\section*{Fusing time of a heater strip that loses heat}

\textbf{Problem.} A model metal heater strip lies on a nitride film above a substrate. Its length is $L=100\,\mu\mathrm{m}$, its width $w=2\,\mu\mathrm{m}$ and its thickness $d=0.5\,\mu\mathrm{m}$; the film has thickness $s=0.1\,\mu\mathrm{m}$. A rectangular pulse drives a constant current $I=0.4\,\mathrm{A}$ for $200\,\mathrm{ns}$.

All material parameters are assumed:
\begin{itemize}
\item strip resistivity at the initial temperature, $\rho_0=0.1\,\Omega\,\mu\mathrm{m}$;
\item its temperature coefficient, referred to the initial temperature, $\alpha=0.004\,\mathrm{K^{-1}}$;
\item strip heat capacity per volume, $c_v=2.5\,\mathrm{J\,cm^{-3}\,K^{-1}}$;
\item film thermal conductivity, $k=2\,\mathrm{W\,m^{-1}\,K^{-1}}$;
\item rise from the initial temperature to melting, $\Delta T_m=3000\,\mathrm{K}$.
\end{itemize}

The strip has a uniform temperature and loses heat through the film alone. The film stores no heat, and the substrate stays at the initial temperature. The parameters are constant up to melting. The fusing time $t_m$ is the time at which melting begins, so latent heat does not enter.

(a) Which current must be exceeded for melting to begin in a sufficiently long pulse? (b) Does this pulse start to melt the strip?

\textbf{Solution.}

\textbf{Step 1: the lumped quantities.} The geometry gives
\begin{equation}
R_0=\frac{\rho_0L}{wd}=10\,\Omega,\qquad
C=c_vLwd=0.250\,\mathrm{nJ\,K^{-1}},
\end{equation}
\begin{equation}
G=\frac{kLw}{s}=4\,\mathrm{mW\,K^{-1}},\qquad
p=I^2R_0=1.60\,\mathrm{W}.
\end{equation}

\textbf{Step 2: the heat balance.} \emph{Predict: at constant current, does the Joule power rise or fall as the strip warms?} It rises, because the resistance is $R_0(1+\alpha\theta)$ at temperature rise $\theta$. Hence
\begin{equation}
C\frac{d\theta}{dt}=p(1+\alpha\theta)-G\theta=p+(\alpha p-G)\theta .
\label{eq:balance}
\end{equation}

\textbf{Step 3: the threshold.} \emph{Predict: what must hold at $\theta=\Delta T_m$ for the strip to get there?} The right side of \eqref{eq:balance} is linear in $\theta$ and positive at $\theta=0$. It stays positive up to $\Delta T_m$ exactly when it is positive there:
\begin{equation}
p>p_c=\frac{G\,\Delta T_m}{1+\alpha\,\Delta T_m}=0.923\,\mathrm{W}.
\end{equation}
For $p\le p_c$ we have $\alpha p<G$, and the solution starting from $\theta=0$ is
\begin{equation}
\theta(t)=\frac{p}{G-\alpha p}\left[1-e^{-(G-\alpha p)t/C}\right].
\end{equation}
Its limit is at most $\Delta T_m$ and is not reached in finite time. The answer to (a) is therefore
\begin{equation}
I_c=\sqrt{p_c/R_0}=0.304\,\mathrm{A}.
\end{equation}

\textbf{Step 4: the time.} The pulse has $p>p_c$. \emph{Predict: which integral gives $t_m$?} Separate the variables in \eqref{eq:balance}:
\begin{equation}
t_m=\int_0^{\Delta T_m}\frac{C\,d\theta}{p+(\alpha p-G)\theta}
=\frac{C}{\alpha p-G}\ln\!\left[1+\frac{(\alpha p-G)\Delta T_m}{p}\right].
\end{equation}
If $\alpha p=G$, the integrand is constant and $t_m=C\,\Delta T_m/p$.

\textbf{Step 5: the numbers.} Here $\alpha p-G=2.40\,\mathrm{mW\,K^{-1}}$, so
\begin{equation}
t_m=\frac{0.250\,\mathrm{nJ\,K^{-1}}}{2.40\,\mathrm{mW\,K^{-1}}}
\ln(5.50)=178\,\mathrm{ns}.
\end{equation}
\emph{Compare this with the pulse length before reading on.} The fusing time is shorter than $200\,\mathrm{ns}$, so the answer to (b) is yes: the model strip begins to melt before the pulse ends.

The current that brings the strip to melting just as the pulse ends is plotted against the pulse length, for the strip dimensions and material parameters above, with $k=0$ in the curve without heat loss. With heat loss the required current levels off towards $I_c=0.304\,\mathrm{A}$ for long pulses, whereas without loss it keeps falling. The point for this pulse, at $0.4\,\mathrm{A}$ and $200\,\mathrm{ns}$, lies just above the curve with heat loss, in agreement with (b).

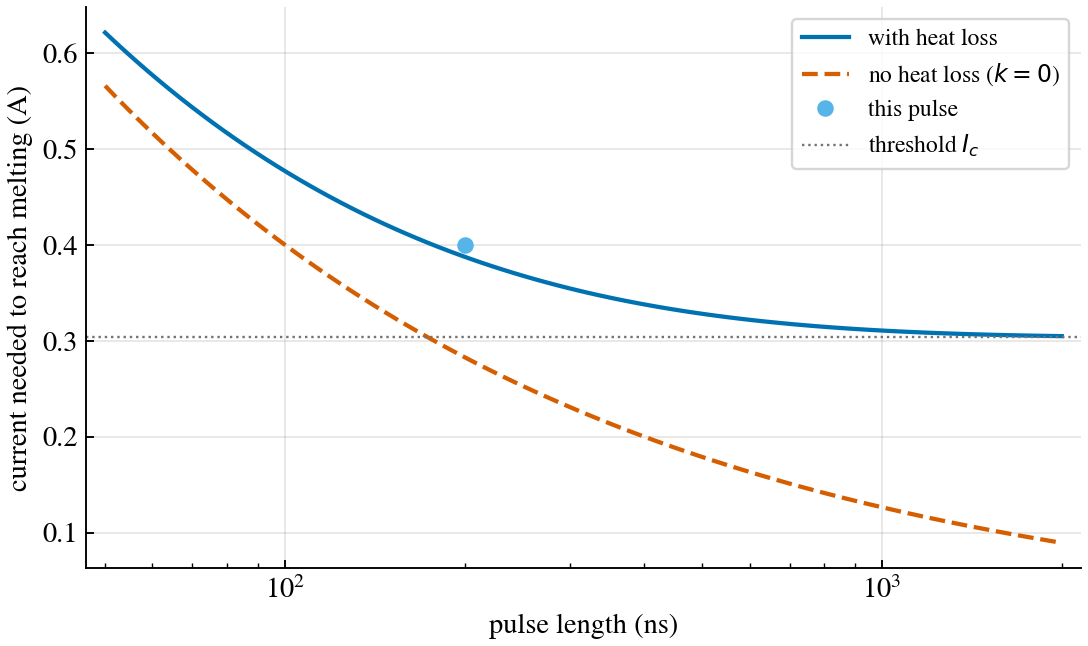

